\section*{Alignment trees in $n$-fold litho-etch splitting}

\paragraph{The statement under comment.}
A grating of parallel lines with pitch $p$ and line width $w$ is divided among $n\ge 2$ exposures. The lines are numbered $j=0,1,2,\dots$ from left to right, and line $j$ belongs to exposure $j \bmod n$. The labels $0,\dots,n-1$ therefore give the position in the repeating pattern, and the right-hand neighbour of a line from exposure $n-1$ comes from exposure $0$.

Exposure $k$ shifts all its lines rigidly by $d_k$, counted positive to the right, and every line keeps the width $w$. If exposure $b$ is aligned to an earlier exposure $a$, then $d_b-d_a=\varepsilon$, where $\varepsilon$ is the error of that alignment. The errors of different alignments are independent, with mean zero and variance $v$. Each exposure after the first is aligned to one earlier exposure. The alignments then form a tree with $n$ vertices (the exposures) and $n-1$ edges (the errors).

Two trees are compared. In the \emph{star}, exposures $1,\dots,n-1$ are all aligned to exposure $0$. In the \emph{chain}, exposure $k$ is aligned to exposure $k-1$. With $\bar V$ the mean and $V_{\max}$ the largest, or worst, of the gap variances, the statement reads
\begin{equation}
\bar V_{\rm star}=\bar V_{\rm chain}=\frac{2(n-1)}{n}\,v ,
\label{eq:mean}
\end{equation}
\begin{equation}
V_{\max}^{\rm star}=2v\quad(n>2),\qquad V_{\max}^{\rm chain}=(n-1)\,v .
\label{eq:worst}
\end{equation}

\subsection*{Comment 1, on ``gap'' and ``mean''}

\textbf{Problem 1.} A grating has $Mn+1$ lines, with $M$ a positive integer. Express its gaps through the shifts $d_k$. Show what the mean gap variance says about the spread of gaps inside a single grating.

\textbf{Solution.} Let line $j$ belong to exposure $k$, and set $d_n\equiv d_0$. The gap on its right runs from its right edge to the left edge of line $j+1$:
\begin{equation}
\Bigl[(j+1)p+d_{k+1}-\frac{w}{2}\Bigr]-\Bigl[jp+d_k+\frac{w}{2}\Bigr]
=(p-w)+g_k,\qquad g_k=d_{k+1}-d_k .
\label{eq:gap}
\end{equation}
The number $j$ enters through $k$ alone, so there are $n$ classes of gaps. The $Mn$ gaps contain $M$ members of each class, and an average over gaps equals an average over classes.

The sum over one cycle telescopes:
\begin{equation}
\sum_{k=0}^{n-1} g_k=d_n-d_0=0 .
\end{equation}
Hence the average gap in each grating is $p-w$, whatever the errors are. The spread about this average, with the number of gaps as divisor, is
\begin{equation}
S^2=\frac1n\sum_{k=0}^{n-1}g_k^2 .
\end{equation}
Each $g_k$ is a signed sum of errors with mean zero, so its variance is $V_k=\langle g_k^2\rangle$. Taking the expectation gives
\begin{equation}
\langle S^2\rangle=\frac1n\sum_{k=0}^{n-1}V_k=\bar V .
\end{equation}
The mean gap variance is thus the expected squared spread of the gaps within one grating.

\subsection*{Comment 2, on ``variance''}

\textbf{Problem 2.} Find the variance of $d_b-d_a$ for two exposures in an arbitrary alignment tree. For the chain, show which term is lost if the variances of two neighbouring exposures, each measured against exposure $0$, are simply added.

\textbf{Solution.} A tree contains one path from $a$ to $b$. Adding the differences of the shifts along this path gives
\begin{equation}
d_b-d_a=\sum_{e\,\in\,{\rm path}(a,b)} s_e\,\varepsilon_e,\qquad s_e=\pm1 .
\end{equation}
The sign is $+1$ where the path runs from the reference to the exposure aligned to it, and $-1$ where it runs the other way. The path uses each edge at most once, the errors are independent, and $s_e^2=1$. With $\ell(a,b)$ the number of edges on the path,
\begin{equation}
{\rm Var}(d_b-d_a)=\ell(a,b)\,v .
\label{eq:path}
\end{equation}
The shift of the first exposure has dropped out.

In the chain, $d_k-d_0$ has variance $kv$ and $d_{k+1}-d_0$ has variance $(k+1)v$. The two quantities share $k$ errors, so their covariance is $kv$. For $0\le k\le n-2$ the gap variance is
\begin{equation}
V_k=(k+1)v+kv-2kv=v ,
\end{equation}
in agreement with the single edge between $k$ and $k+1$. Adding the variances without the covariance would give $(2k+1)v$. In the star, two different later exposures share no error, their covariance vanishes, and the sum $v+v=2v$ is correct.

\subsection*{Comment 3, on $\bar V_{\rm star}=\bar V_{\rm chain}$}

\textbf{Problem 3.} The star and the chain distribute their errors differently. Explain why the sums of their gap variances agree, and find the smallest sum that any alignment tree can reach.

\textbf{Solution.} By (\ref{eq:gap}) and (\ref{eq:path}), the sum of the gap variances is $v$ times the total length of the $n$ paths $0\to1$, $1\to2$, \dots, $n-1\to0$. This total can be counted edge by edge. Removing an edge $e$ splits the tree into two parts, and a path uses $e$ if and only if its ends lie in different parts. Let $c_e$ be the number of steps of the cycle $0\to1\to\dots\to n-1\to0$ that pass from one part to the other. Then
\begin{equation}
\sum_{k=0}^{n-1}V_k=v\sum_{e}c_e .
\label{eq:sumrule}
\end{equation}
This is the sum rule for alignment trees. For $n=2$ the steps $0\to1$ and $1\to0$ count separately, because they belong to two classes of gaps.

A walk once around the cycle ends in the part where it began, so $c_e$ is even. Both parts contain an exposure and the walk visits all exposures, so $c_e$ is not zero. Therefore $c_e\ge2$, and with $n-1$ edges
\begin{equation}
\sum_{k=0}^{n-1}V_k\ \ge\ 2(n-1)\,v .
\label{eq:bound}
\end{equation}
Equality holds if and only if $c_e=2$ for every edge, which means that each removal cuts the cycle into two unbroken arcs.

In the star, removing an edge isolates one exposure, and a single exposure is an arc. In the chain, removing the edge between $k$ and $k+1$ leaves the arcs $\{0,\dots,k\}$ and $\{k+1,\dots,n-1\}$. Both trees reach the bound. Division by $n$ gives (\ref{eq:mean}).

\subsection*{Comment 4, on ``aligned to exposure $k-1$''}

\textbf{Problem 4.} Four exposures are made in the order $0,2,1,3$, and each is aligned to the one made just before it. Does (\ref{eq:mean}) hold for this chain?

\textbf{Solution.} The tree is the path $0-2-1-3$. The neighbours in the grating are at the distances
\begin{equation}
\ell(0,1)=2,\quad \ell(1,2)=1,\quad \ell(2,3)=2,\quad \ell(3,0)=3 .
\end{equation}
Their sum is 8, whereas $2(n-1)=6$. The excess comes from the middle edge. Its removal leaves $\{0,2\}$ and $\{1,3\}$, every step of the cycle crosses between these parts, and $c_e=4$. The two outer edges have $c_e=2$. The gap variances in units of $v$ are:

\begin{center}
\begin{tabular}{lcccccc}
tree & $V_0$ & $V_1$ & $V_2$ & $V_3$ & sum & mean\\ \hline
star & 1 & 2 & 2 & 1 & 6 & 3/2\\
chain $0-1-2-3$ & 1 & 1 & 1 & 3 & 6 & 3/2\\
chain $0-2-1-3$ & 2 & 1 & 2 & 3 & 8 & 2
\end{tabular}
\end{center}

So (\ref{eq:mean}) fails for this chain. Being the preceding exposure in time is therefore not enough; in the chain of the statement, exposure $k-1$ is also the left-hand neighbour of exposure $k$ in the grating.

\subsection*{Comment 5, on ``worst''}

\textbf{Problem 5.} Derive (\ref{eq:worst}). Show that for $n>2$ no alignment tree has a smaller worst gap variance than the star.

\textbf{Solution.} In the star, the gaps between exposures $0$ and $1$ and between $n-1$ and $0$ span one edge each. The other $n-2$ gaps lie between two later exposures and span two edges. For $n>2$ there is at least one such gap, and the largest variance is $2v$. The sum is $2v+(n-2)\,2v=2(n-1)v$, as (\ref{eq:sumrule}) requires.

In the chain, $n-1$ gaps span one edge each. The remaining gap closes the cycle from exposure $n-1$ back to exposure $0$, and its path contains all $n-1$ edges. Its variance is $(n-1)v$, and the sum is $(n-1)v+(n-1)v=2(n-1)v$. One class of gaps thus carries half of the total.

For the lower bound, take any tree with $n>2$. The cycle then has $n$ different pairs of neighbours, but the tree has $n-1$ edges. At least one pair is not joined by an edge, its path has two or more edges, and its gap variance is at least $2v$. The star attains this value. The chain attains it for $n=3$ and exceeds it for $n>3$, where the ratio of the worst standard deviations is
\begin{equation}
\sqrt{\frac{V_{\max}^{\rm chain}}{V_{\max}^{\rm star}}}=\sqrt{\frac{n-1}{2}} .
\end{equation}

\subsection*{Comment 6, on ``aligned to exposure $0$''}

\textbf{Problem 6.} Suppose that all $n$ exposures, including exposure $0$, are aligned to a layer $U$ that was patterned earlier. The $n$ errors are independent with variance $v$. How do the gap variances change?

\textbf{Solution.} The tree now has the extra vertex $U$ and $n$ edges. $U$ contributes no line to the grating, so the cycle of neighbours is unchanged. Every path between two exposures runs through $U$ and has two edges, hence
\begin{equation}
V_k=2v\quad\mbox{for all }k,\qquad \bar V_U=2v .
\end{equation}
The edge count agrees: each of the $n$ edges isolates one exposure, has $c_e=2$, and the sum is $2nv$. Compared with the star,
\begin{equation}
\bar V_U-\bar V_{\rm star}=2v-\frac{2(n-1)}{n}v=\frac{2v}{n} .
\end{equation}
The difference comes from the two classes of gaps that border on exposure $0$. For $n>2$ the worst gap variance is $2v$ in both cases. For $n=2$ the two bordering classes are all the gaps there are, and the external reference doubles every gap variance.

\subsection*{Comment 7, on the case $n=2$}

\textbf{Problem 7.} A model metal layer is made by double litho-etch. Its lines have a pitch of 40~nm and a width of 20~nm, and they alternate between exposures $0$ and $1$. A gap below $s_{\min}=$ 14~nm counts as a fault. The alignment errors are assumed to be Gaussian with an assumed standard deviation $\sigma=\sqrt v=$ 2~nm.

(a) Check (\ref{eq:mean}) and (\ref{eq:worst}).
(b) Find the expected smallest gap when exposure $1$ is aligned to exposure $0$.
(c) Find the probability that the grating contains a fault, first for this alignment and then with both exposures aligned to an earlier layer $U$.

\textbf{Solution.} (a) The tree has one edge, so star and chain coincide. With $\varepsilon=d_1-d_0$, equation (\ref{eq:gap}) gives
\begin{equation}
g_0=\varepsilon,\qquad g_1=-\varepsilon,\qquad V_0=V_1=v .
\end{equation}
The mean is $v$, equal to $2(n-1)v/n$ at $n=2$. The worst value is also $v$, equal to $(n-1)v$. The star value $2v$ does not apply, because it needs two neighbouring later exposures and here there is one later exposure.

(b) One class of gaps widens by as much as the other narrows. With the nominal gap $s=p-w=$ 20~nm, the smallest gap is $s-|\varepsilon|$. For a Gaussian error $\langle|\varepsilon|\rangle=\sigma\sqrt{2/\pi}$, so
\begin{equation}
\langle s_{\rm smallest}\rangle=s-\sigma\sqrt{\frac{2}{\pi}} .
\end{equation}
This is 18.4~nm.

(c) The margin is $m=s-s_{\min}=$ 6~nm. A fault occurs if $\varepsilon<-m$, in the gaps of class $0$, or if $\varepsilon>m$, in those of class $1$. These events exclude each other, so their probabilities add:
\begin{equation}
P={\rm erfc}\Bigl(\frac{m}{\sqrt2\,\sigma}\Bigr) .
\end{equation}
The result is $P=$ 0.270\,\%. The number of lines does not enter, because all gaps of a class change together. Treating the two classes as independent, each with fault probability $q=P/2$, would give $1-(1-q)^2=2q-q^2$, which is too small by $q^2$.

With both exposures aligned to $U$, the difference $d_1-d_0$ is Gaussian with variance $2v$ by Problem 6. Replacing $\sigma$ by $\sqrt2\,\sigma$ gives
\begin{equation}
P_U={\rm erfc}\Bigl(\frac{m}{2\sigma}\Bigr) .
\end{equation}
The result is $P_U=$ 3.39\,\%, which is 12.6 times $P$. In this model, aligning the second exposure directly to the first lowers the standard deviation of every gap from 2.83~nm to 2~nm, and this change accounts for the whole difference between the two fault probabilities.

The fault probability is plotted on a logarithmic scale against $\sigma$ for both alignments, with the pitch held at 40~nm, the line width at 20~nm and $s_{\min}$ at 14~nm; the vertical line marks the assumed $\sigma=$ 2~nm. Alignment to $U$ gives the larger probability over the whole range shown, but the ratio $P_U/P$ shrinks as $\sigma$ grows.

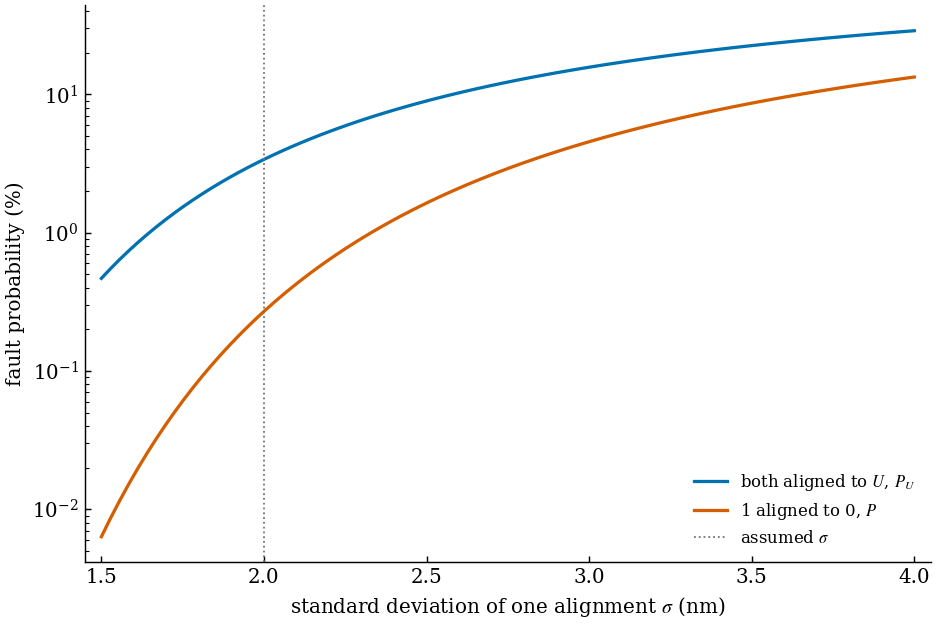

